# The life of one precipitate

Follow the orange curve: a spherical precipitate that starts at 2.7 nm, in a model of diffusion-limited coarsening. The precipitates occupy a small volume fraction, and their size distribution is assumed to have its steady form from the start.

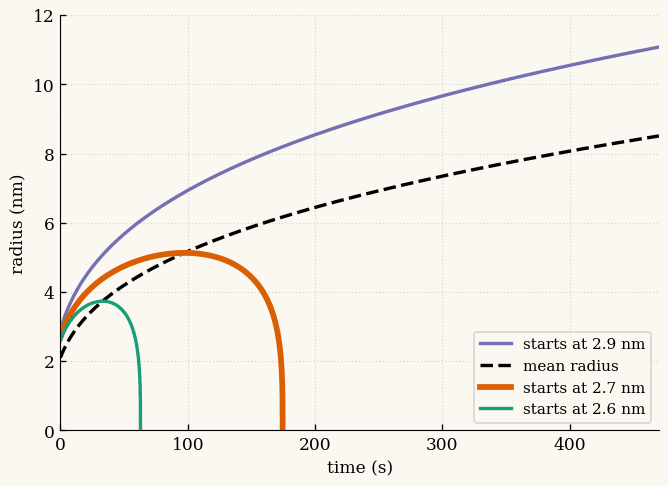

## Growth and turning back

**1. What is special about the place where the orange curve peaks?**

It lies on the dashed curve. Small precipitates hold a higher solute concentration at their surface than large ones. In this model, a precipitate of mean radius is exactly in balance with the surrounding matrix, so its growth rate is zero.

**2. Why doesn't it stay in balance?**

The mean radius keeps rising, which means that the matrix keeps getting poorer in solute. Our precipitate now loses atoms, and shrinking raises its surface concentration further. Near the end its radius falls at a rate proportional to $1/r^2$, hence the almost vertical drop.

## Two neighbours

**3. The teal precipitate takes about 30 s from its peak to vanish. How long should the orange one take?**

The mean radius is the only length that sets the scale, and coarsening times grow as its cube. Both precipitates peak at the mean radius, so their peak heights suffice:

$$30\ \text{s}\times\left(\frac{5.1}{3.7}\right)^3\approx 79\ \text{s}$$

Check this on the time axis, from the orange peak to the orange curve's foot.

**4. The blue precipitate pulls ever further ahead of the mean. Will it escape the same fate?**

No. Its lead in nanometres widens, but what counts is its radius divided by the mean. That ratio starts at $2.9/2.1\approx1.38$; read both curves at the right edge and divide again. It has fallen. In this model the ratio falls for every precipitate below 1.5 times the mean, so the blue curve too must eventually meet the dashed one, peak there and turn down, long after the plotted time.